\section*{Critical residence time of an excited adsorbate: limits and scaling}

\subsection*{Model and conventions}

A $\sigma\to\sigma^*$ excitation of hydrogen on Si(100) is modelled by one classical coordinate $x$, the outward displacement of the hydrogen atom from its ground-state equilibrium. The substrate is fixed, so the moving mass $m$ is that of the atom. The ground-state potential is
\begin{equation}
V(x)=\frac{1}{2}kx^2 \quad (x<x_D),\qquad V(x)=D \quad (x\ge x_D),\qquad x_D=\sqrt{\frac{2D}{k}} .
\end{equation}
In the excited state a constant outward force $F>0$ acts. The atom starts at rest at $x=0$. Both electronic transitions are instantaneous and leave position and velocity unchanged, and no energy is lost after the return to the ground state.

\subsection*{The critical time}

After a residence time $t$ in the excited state, the velocity is $v=Ft/m$ and the displacement is $x=Ft^2/(2m)$. If the atom returns to the ground state at $x<x_D$, its energy there is
\begin{equation}
E(t)=\frac{F^2t^2}{2m}+\frac{kF^2t^4}{8m^2}. \label{energy}
\end{equation}
The first term is kinetic and the second is potential. The atom passes the edge if $E>D$ and stays bound if $E<D$. If it returns at $x\ge x_D$, it is already moving outward on the flat part and escapes. Setting $E=D$ gives a quadratic equation for $t^2$, whose positive root is
\begin{equation}
t_c^2=\frac{2m}{k}\left(\sqrt{1+\frac{2kD}{F^2}}-1\right). \label{tc}
\end{equation}
At this time the kinetic energy is positive, so $kx^2/2<D$ and the atom is still inside the well, as assumed. Desorption requires $t>t_c$.

For a constant decay rate $1/T$, the residence times have the density $e^{-t/T}/T$. The desorption probability per excitation is therefore
\begin{equation}
P=\int_{t_c}^{\infty}\frac{e^{-t/T}}{T}\,dt=e^{-t_c/T}. \label{prob}
\end{equation}

\subsection*{Dimensional analysis}

The four parameters $m,k,D,F$ contain three independent dimensions, so they form one independent dimensionless group. With
\begin{equation}
\beta=\frac{2kD}{F^2}=\left(\frac{kx_D}{F}\right)^2,\qquad \tau=t_c\sqrt{\frac{k}{m}},
\end{equation}
equation (\ref{tc}) becomes
\begin{equation}
\tau^2=2\left(\sqrt{1+\beta}-1\right). \label{tau}
\end{equation}
The group $\beta$ compares the largest restoring force of the well, $kx_D$, with the excited-state force. The lifetime adds a second group, $t_c/T$.

\subsection*{Strong and weak force}

\textbf{Strong force, $\beta\to0$.} Expanding the root in (\ref{tau}) gives $\tau^2=\beta-\beta^2/4+\dots$, hence
\begin{equation}
t_c=\frac{\sqrt{2mD}}{F}\left(1-\frac{kD}{4F^2}+\dots\right). \label{strong}
\end{equation}
The leading term is the time in which the force builds up the momentum $\sqrt{2mD}$, which corresponds to a kinetic energy $D$. The stiffness enters through the correction: displacement stores potential energy and shortens the required time.

\textbf{Weak force, $\beta\to\infty$.} Now $\tau^2=2\sqrt{\beta}\,(1-\beta^{-1/2}+\dots)$, hence
\begin{equation}
t_c=\sqrt{\frac{2mx_D}{F}}\left(1-\frac{F}{2kx_D}+\dots\right). \label{weak}
\end{equation}
The leading term is the travel time to the edge. The correction is negative because the kinetic energy gained on the way lets the atom escape from a point before the edge.

\subsection*{Each parameter in turn}

Put $s=\sqrt{1+\beta}$. Since $\beta=(s-1)(s+1)$, differentiating (\ref{tau}) gives $d\ln\tau/d\ln\beta=(1+1/s)/4$. The local exponents of $t_c$, each with the other parameters fixed, are
\begin{equation}
n_F=-\frac{1}{2}\left(1+\frac{1}{s}\right),\quad
n_D=\frac{1}{4}\left(1+\frac{1}{s}\right),\quad
n_k=-\frac{1}{4}\left(1-\frac{1}{s}\right),\quad
n_m=\frac{1}{2}. \label{exponents}
\end{equation}
Their end values and the limits of $P$ are:

\begin{center}
\begin{tabular}{lcccc}
Parameter & $n$, small end & $n$, large end & $P$, small end & $P$, large end\\ \hline
$F$ & $-1/2$ & $-1$ & 0 & 1\\
$D$ & $1/2$ & $1/4$ & 1 & 0\\
$k$ & $0$ & $-1/4$ & $e^{-\sqrt{2mD}/(FT)}$ & 1\\
$m$ & $1/2$ & $1/2$ & 1 & 0\\
$T$ & $0$ & $0$ & 0 & 1
\end{tabular}
\end{center}

Large $F$, small $D$ and small $k$ use correction (\ref{strong}); the opposite ends use (\ref{weak}). Large $k$ at fixed $D$ leads to $P\to1$ because the edge moves towards the starting point. The mass law has no correction.

Where $t_c/T\to0$, the probability is $P=1-t_c/T+t_c^2/(2T^2)-\dots$. For large $F$ this becomes
\begin{equation}
P=1-\frac{\sqrt{2mD}}{FT}+\frac{mD}{F^2T^2}+O(F^{-3}). \label{largeF}
\end{equation}
For $T\to0$, $P$ vanishes faster than every power of $T$, so it has no leading power law.

Equation (\ref{prob}) also gives $d\ln P/d\ln q=-n_q\,t_c/T$ for $q=F,D,k,m$. Small $P$ thus goes with a large factor $t_c/T$ in the sensitivity.

\subsection*{Where the crossovers lie}

Three criteria mark the change of regime:
\begin{itemize}
\item The leading terms of (\ref{strong}) and (\ref{weak}) are equal at $\beta=4$, or $F=\sqrt{kD/2}$. In the other parameters this is $D=2F^2/k$ or $k=2F^2/D$.
\item The exponent $n_F$ is midway between its end values, at $-3/4$, when $\beta=3$.
\item The ratio of potential to kinetic energy at $t_c$ is $\tau^2/4=(s-1)/2$. It equals 1 at $\beta=8$.
\end{itemize}
For the lifetime, the crossover is $T=t_c$, where $P=1/e$.

Both leading terms are upper bounds on $t_c$, since $\sqrt{1+\beta}-1$ is smaller than both $\beta/2$ and $\sqrt{\beta}$. The exponents show that the strong-force overestimate grows with $\beta$ and the weak-force overestimate falls. The smaller of the two bounds is therefore worst at $\beta=4$, where it exceeds $t_c$ by the factor
\begin{equation}
\frac{2}{\sqrt{2(\sqrt5-1)}}=\sqrt{\frac{1+\sqrt5}{2}},
\end{equation}
which is 1.272.

\subsection*{Numbers for a hydrogen-on-silicon model}

Take $m=$ 1.008 amu and the assumed parameters $k=$ 16 eV/\AA$^2$, $D=$ 3 eV, $F=$ 3 eV/\AA{} and $T=$ 2 fs. The results belong to this model. The edge lies at $x_D=$ 0.612 \AA, and the time unit $\sqrt{m/k}$ is 2.56 fs. Two further assumed forces, 1 and 30 eV/\AA, show the two regimes. In the table, $t_s$ and $t_w$ are the leading terms of (\ref{strong}) and (\ref{weak}).

\begin{center}
\begin{tabular}{cccccc}
$F$ (eV/\AA) & $\beta$ & $t_c$ (fs) & $t_s$ (fs) & $t_w$ (fs) & $P$\\ \hline
1 & 96 & 10.7 & 25.0 & 11.3 & 0.00463\\
3 & 10.7 & 5.62 & 8.35 & 6.53 & 0.0603\\
30 & 0.107 & 0.824 & 0.835 & 2.07 & 0.662
\end{tabular}
\end{center}

With its first correction, $t_w$ in the first row becomes 10.73 fs, against $t_c=$ 10.75 fs. The corrected $t_s$ in the last row is 0.8234 fs, against 0.8239 fs.

The crossover forces for $\beta=3$, 4 and 8 are 5.66, 4.90 and 3.46 eV/\AA. The middle row lies on the weak-force side of all three. There $d\ln P/d\ln F$ is 1.82. Replacing $t_c$ by $t_w$ in (\ref{prob}) multiplies $P$ by 0.633: an error in time enters the probability through its ratio to $T$.

Compared with the full critical time $t_c$, the leading terms $t_s$ and $t_w$ are both too long, and the smaller of them is furthest off where they cross, at $F=$ 4.90 eV/\AA. The three times are plotted against $F$ for hydrogen, with $k=$ 16 eV/\AA$^2$ and $D=$ 3 eV held fixed. The full curve approaches $t_w$ towards small forces and $t_s$ towards large ones.

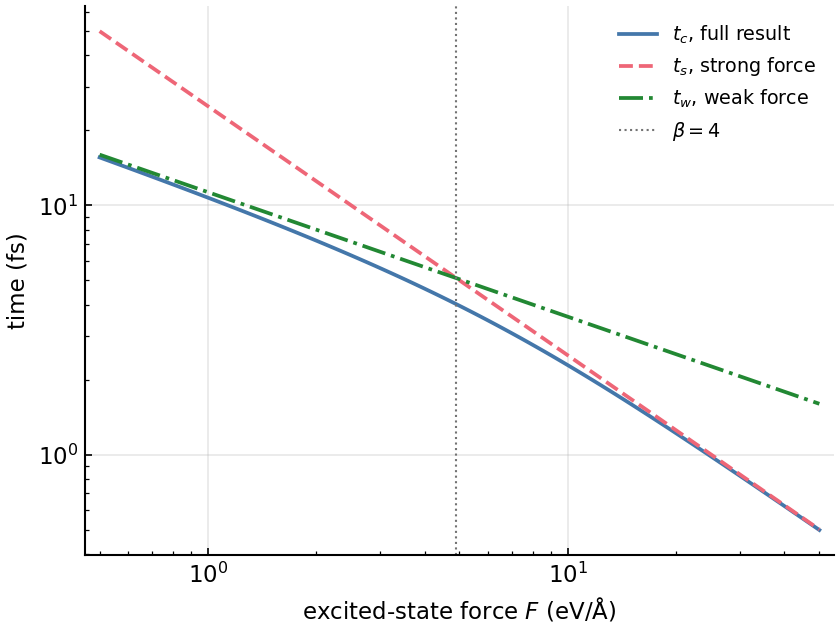

Replacing hydrogen by deuterium, $m'=$ 2.014 amu, with $k,D,F,T$ unchanged gives
\begin{equation}
P_{m'}=P_m^{\sqrt{m'/m}} .
\end{equation}
For the middle row, the critical time rises to 7.94 fs and the probability falls to 0.0189. The hydrogen-to-deuterium ratio of probabilities is 3.19.